# Refraction of a Wehner spot at the surface barrier

**Student:** A collision sequence runs along a $\langle111\rangle$ row in tungsten and throws out the last atom through a (110) face. The row makes 35.3° with the surface normal. Why shouldn't I look for the ejected atoms at that angle?

**Lecturer:** Because the atom must still cross the surface barrier, and the barrier turns it. Let me fix the terms. A Wehner spot is a concentration of sputtered atoms around a direction set by a crystal row. The atom enters the barrier with kinetic energy $E$, at polar angle $t$ from the outward normal. Its potential energy is zero inside and $U>0$ outside. It leaves at polar angle $u$, from the same normal. The claim is

$$\sin u=\frac{\sin t}{\sqrt{1-U/E}},\qquad\text{with escape if and only if}\qquad E\cos^2 t>U .$$

**Student:** And where does the row angle come from?

**Lecturer:** From cubic axes. The normal is $[110]$ and the row is $[111]$, so

$$\cos t=\frac{1\cdot1+1\cdot1+0\cdot1}{\sqrt2\,\sqrt3}=\sqrt{\tfrac23},\qquad \sin^2t=\tfrac13 .$$

The row $[11\bar1]$ has the same polar angle on the other side of the normal. The rows $[1\bar11]$ and $[\bar111]$ are perpendicular to $[110]$, so they lie in the surface. I assume that the last atom enters the barrier moving along its row.

## First derivation: Newton's equation through a barrier of finite thickness

**Student:** Then start with forces. I don't trust a barrier that acts at a single point.

**Lecturer:** Give it a thickness $w$. Let $z$ point outward and let the potential energy be a smooth function $V(z)$, with $V=0$ for $z\le0$ and $V=U$ for $z\ge w$. Within the layer let $V\le U$. Put the $x$ axis along the surface, in the plane of the normal and the initial velocity. For an atom of mass $m$,

$$m\ddot x=0,\qquad m\ddot y=0,\qquad m\ddot z=-V'(z).$$

**Student:** The atom loses energy. Shouldn't both velocity components shrink in proportion, so that the direction stays?

**Lecturer:** To shrink $\dot x$ you need a force along $x$. The potential depends on $z$ alone, so there is none. The first two equations give

$$\dot x=\sqrt{\frac{2E}{m}}\,\sin t,\qquad \dot y=0$$

throughout. The whole loss falls on the normal motion. Multiply the third equation by $\dot z$ and integrate over time:

$$\tfrac12m\dot z^2+V(z)=E\cos^2t .$$

The constant on the right is the normal kinetic energy at entry, where $V=0$.

**Student:** So outside, the normal kinetic energy is $E\cos^2t-U$.

**Lecturer:** If the atom gets there. Take the three cases in turn.

- If $E\cos^2t>U$, then $V\le U$ keeps $\dot z$ at or above $\sqrt{2(E\cos^2t-U)/m}$, which is positive. The atom crosses the layer in a finite time and moves away.
- If $E\cos^2t<U$, continuity of $V$ provides a height in the layer where $V=E\cos^2t$. The normal velocity vanishes there, and beyond a first such height the atom cannot pass into the outer region, where its normal kinetic energy would be negative.
- If $E\cos^2t=U$, the normal kinetic energy outside would be zero. The atom has no velocity with which to leave the surface.

That is the escape condition. For an escaping atom, divide the velocity components:

$$\tan u=\frac{\dot x}{\dot z}=\frac{\sqrt E\,\sin t}{\sqrt{E\cos^2t-U}} .$$

**Student:** That is a tangent. You promised a sine.

**Lecturer:** Use $\sin^2u=\tan^2u/(1+\tan^2u)$:

$$\sin^2u=\frac{E\sin^2t}{E\sin^2t+E\cos^2t-U}=\frac{E\sin^2t}{E-U}=\frac{\sin^2t}{1-U/E}.$$

Both angles lie between zero and $\pi/2$, so the positive root gives the claim.

**Student:** The thickness has vanished. A thick barrier acts on the atom for longer, so why does it not bend the path more?

**Lecturer:** Test it on a linear ramp, $V=Uz/w$, ignoring the rounding of its two corners. The force is $-U/w$: weaker in a thicker layer. With entry velocity $v_z=\sqrt{2E/m}\cos t$, the crossing time $T$ obeys

$$v_zT-\frac{U}{2mw}T^2=w .$$

The earlier root is the first arrival at $z=w$:

$$T=\frac{mw}{U}\left(v_z-\sqrt{v_z^2-\frac{2U}{m}}\right).$$

The exit velocity is therefore

$$v_z-\frac{U}{mw}T=\sqrt{v_z^2-\frac{2U}{m}},$$

and $w$ has cancelled. The sideways displacement $\dot x\,T$ is proportional to $w$. Thickness moves the exit point and leaves the exit direction alone.

**Student:** What if the potential has a hump above $U$ inside the layer?

**Lecturer:** Then the atom must clear the maximum $V_m$, and the escape condition becomes $E\cos^2t>V_m$. The angle of an atom that does escape still follows from $E$ and $U$, because the energy equation compares the two ends. This is why I required $V\le U$.

## Second derivation: stationary action across a sharp step

**Student:** Can you get the law without following the velocity in time?

**Lecturer:** Yes. Fix two points and ask which path joins them. Maupertuis's principle says that, for a conservative system at fixed total energy, a path between fixed end points is a trajectory exactly when the action $\int p\,ds$ is stationary under small changes of the path. Here $p$ is the magnitude of the momentum and $ds$ the element of length. I now take a step of zero thickness at $z=0$ and apply the principle to paths that cross it.

**Student:** What are the momenta?

**Lecturer:** They are uniform on each side:

$$p_1=\sqrt{2mE}\quad\text{inside},\qquad p_2=\sqrt{2m(E-U)}\quad\text{outside}.$$

An atom moving outside needs $E>U$. On each side the action is a constant times the length, so the stationary path is straight. What remains unknown is the crossing point.

Put the inner point at depth $a>0$, at $(0,0,-a)$, and the outer point at height $b>0$, at $(d,0,b)$, with $d\ge0$. If the path crosses at $(x,y,0)$, the action is

$$S(x,y)=p_1\sqrt{a^2+x^2+y^2}+p_2\sqrt{b^2+(d-x)^2+y^2}.$$

**Student:** You put in a $y$. Is that to allow the path to twist out of the plane?

**Lecturer:** Yes, and stationarity removes it. With $\ell_1$ and $\ell_2$ the two path lengths,

$$\frac{\partial S}{\partial y}=y\left(\frac{p_1}{\ell_1}+\frac{p_2}{\ell_2}\right)=0 .$$

The bracket is positive, so $y=0$. The azimuth of the atom is unchanged. Now vary $x$:

$$\frac{\partial S}{\partial x}=p_1\frac{x}{\sqrt{a^2+x^2}}-p_2\frac{d-x}{\sqrt{b^2+(d-x)^2}}=0 .$$

The first fraction is $\sin t$ and the second is $\sin u$. Hence

$$p_1\sin t=p_2\sin u,\qquad \sin u=\sqrt{\frac{E}{E-U}}\,\sin t=\frac{\sin t}{\sqrt{1-U/E}} .$$

**Student:** There might be several stationary crossing points. Which one does the atom choose?

**Lecturer:** There is one. At $y=0$ the second derivative is

$$\frac{\partial^2S}{\partial x^2}=\frac{p_1a^2}{(a^2+x^2)^{3/2}}+\frac{p_2b^2}{(b^2+(d-x)^2)^{3/2}}>0 .$$

The slope rises steadily with $x$. It is zero or negative at $x=0$ and zero or positive at $x=d$, so it vanishes once.

**Student:** Give me numbers, so that I can see the minimum do its work.

**Lecturer:** Take a model barrier with an assumed height $U=$ 9 eV, and an atom with $E=$ 20 eV. Choose $b=a$ and $d=3a$. Minimising $S$ directly puts the crossing point at $x=$ 0.901 $a$. The path then has $\sin t=$ 0.670 and $\sin u=$ 0.903. Their ratio is 1.35, and $1/\sqrt{1-U/E}$ is 1.35.

**Student:** Fine, but I don't choose the end point in a sputtering event. The atom has a starting direction. Where is the escape condition?

**Lecturer:** Read the result in both directions. First suppose that the atom escapes. Its path reaches some point at height $b>0$, so $\sin u<1$. The refraction law then requires

$$\sin^2t<1-\frac UE\quad\Longleftrightarrow\quad E\cos^2t>U .$$

Conversely, suppose that $E\cos^2t>U$. Then $E>U$, and the law defines an angle $u$ below $\pi/2$. Draw the inner line at $t$, continue it outside at $u$ in the same plane, and take a point on each part as the end points. This broken line makes $S$ stationary, so it is a trajectory. Since the initial position and velocity determine the motion, it is the path that the atom follows.

## What the law does to the $\langle111\rangle$ spot

**Student:** Now put in the row angle.

**Lecturer:** With $\cos^2t=2/3$ and $\sin^2t=1/3$,

$$E>\tfrac32U,\qquad \sin^2u=\frac{E}{3(E-U)} .$$

For the assumed barrier the threshold is 13.5 eV. These are the model's values:

| $E$ (eV) | $E\cos^2t$ (eV) | $E-U$ (eV) | $u$ (degrees) |
|---|---|---|---|
| 15 | 10 | 6 | 65.9 |
| 20 | 13.3 | 11 | 51.1 |
| 40 | 26.7 | 31 | 41.0 |
| 100 | 66.7 | 91 | 37.2 |

**Student:** An atom with 12 eV has more energy than the barrier takes. You would still keep it inside?

**Lecturer:** Yes. Its normal share is 8 eV, below $U$. The rest belongs to motion along the surface, and the barrier has no force that could convert one into the other.

**Student:** So at which energy would I find the spot at the row angle itself?

**Lecturer:** At no finite energy in this model. Since $U>0$, the factor $1/\sqrt{1-U/E}$ exceeds one and $u>t$. As $E$ grows, $u$ falls towards $t$. As $E$ comes down to $3U/2$, $u$ rises towards $\pi/2$. A sequence that delivers atoms over a range of energies therefore draws the spot out into a streak, in the plane of the normal and the row.

The exit angle starts close to the surface just above the threshold and falls towards the row angle as the energy grows, always staying above it. The curve is the law for the $\langle111\rangle$ row with $U$ held at 9 eV, drawn against the energy in excess of the threshold, $E-3U/2$, on a logarithmic scale.

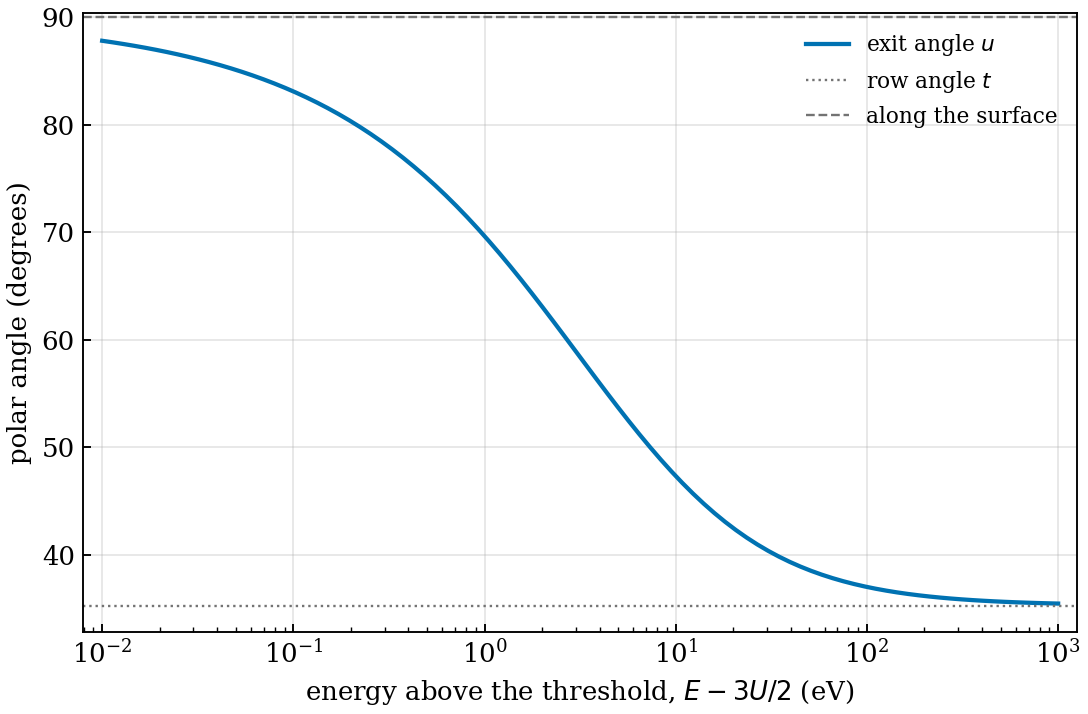

**Student:** Is there a quick estimate of the shift at high energy?

**Lecturer:** Expand to first order in $U/E$ at fixed $t$. The law gives $\sin u\approx\sin t\,(1+U/2E)$, while $\sin u\approx\sin t+(u-t)\cos t$. Thus

$$u-t\approx\frac{U}{2E}\tan t .$$

At 100 eV this gives 1.82 degrees; the full law gives 1.98 degrees.

**Student:** Suppose I measure the angle and the energy outside. Can I recover the row?

**Lecturer:** Write $E'=E-U$ for the outside kinetic energy and invert the law:

$$\sin t=\sin u\,\sqrt{\frac{E'}{E'+U}} .$$

You need $U$ as well as the two readings.

## What each route assumes

**Student:** My last objection: are these two derivations or one in two costumes? Both use a flat barrier.

**Lecturer:** They share the physical model. The shared premises are these:

- The atom is a classical, nonrelativistic particle of fixed mass.
- The barrier is planar and static, with no variation along the surface.
- The atom exchanges no energy with other atoms while it crosses. The values $E$ and $t$ are those after its last collision.

The reasoning differs. The first route solves an initial-value problem with forces. The second solves a boundary-value problem by varying a path.

**Student:** Then list what belongs to each.

**Lecturer:** The first route assumes Newton's equation and a smooth potential $V(z)$ that joins the two levels without exceeding $U$. It needs no particular shape or thickness, and it obtains the conserved parallel velocity from the absence of a parallel force.

The second route assumes Maupertuis's principle, including its use at a sharp step, and a uniform potential on each side. For the escape condition it also assumes that the initial position and velocity determine the motion. It never uses the force in the barrier. The equality $p_1\sin t=p_2\sin u$ comes out of the choice of crossing point.

**Student:** And if the surface is corrugated on the scale of the atoms?

**Lecturer:** Then $V$ depends on $x$ and $y$ too. In the first route a parallel force appears, $m\ddot x=-\partial V/\partial x$, and $\dot x$ need not be conserved. In the second, the crossing height varies with the crossing point, and the derivative of $S$ gains further terms. Both derivations lose the same premise, each at its own step.